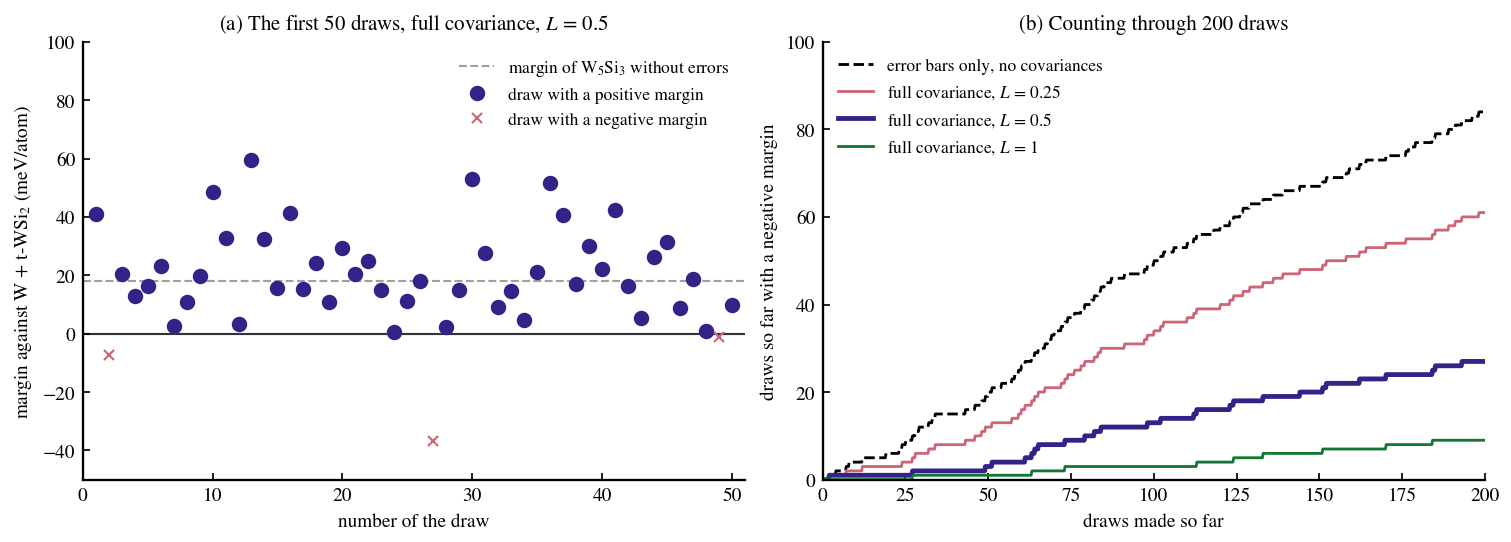

**1. The margin is the energy of a W + t-WSi₂ mixture minus that of W₅Si₃, so a positive value favours the compound. Each draw adds a Gaussian error to model energies. How large is its standard deviation $s$ for $L=0.5$?**

Divide the final height of the thick curve in (b) by 200. A normal distribution with that share below zero has its mean 1.1 standard deviations above zero. The mean is the dashed line in (a), so its height divided by 1.1 gives $s\approx16.4$ meV/atom.

**2. All four curves use the same 200 random numbers, only scaled by a different $s$. Which crosses in (a) would stay negative at $L=1$?**

The end of the green curve puts zero 1.7 standard deviations below the mean, so $s\approx10.6$ meV/atom. Every point in (a) therefore moves towards the dashed line, keeping $1.1/1.7\approx0.65$ of its distance. The cross at draw 2 lies about 25 below the line; it ends 16 below, just above zero. Draw 49 is safer still. Only the deepest cross stays negative. Panel (b) confirms this: find the green curve's only step within the first 50 draws.

**3. $L$ is the distance in silicon fraction over which a smooth energy error stays correlated. What would $s$ become if $L$ grew without limit?**

The lever rule cancels any error linear in composition. What survives of a smooth error is its curvature, which scales as $1/L^2$, so its variance scales as $1/L^4$. Errors peculiar to each crystal structure don't depend on $L$.

From $L=0.5$ to $L=1$ the variance falls from $16.4^2\approx269$ to $10.6^2\approx112$. That drop of 157 is $15/16$ of the smooth variance at $L=0.5$, which is thus about 167. The remainder, $269-167=102$, gives $s\approx10$ meV/atom. The scaling law is only approximate at $L=0.5$, but the conclusion is clear: the green curve is already close to the floor, and longer correlations would hardly lower it.

**4. The black curve keeps every phase's error bar but drops the covariances, so shared errors no longer cancel. Can its $s$ be found equally well?**

No. Its final share corresponds to a mean only 0.20 standard deviations above zero, hence $s\approx18/0.20=90$ meV/atom. But a count of this size scatters by $\sqrt{200\,p(1-p)}\approx7$ draws, where $p$ is the share of negative margins. Seven more would give $s\approx160$, seven fewer about 60. For the thick curve, the same test (five draws either way) leaves $s$ between about 15 and 18.

The count depends only on the ratio of mean margin to $s$. Once $s$ far exceeds the margin, the count creeps towards 100 of 200 however large the error becomes. A near-even vote thus shows that the error is large, but says little about how large.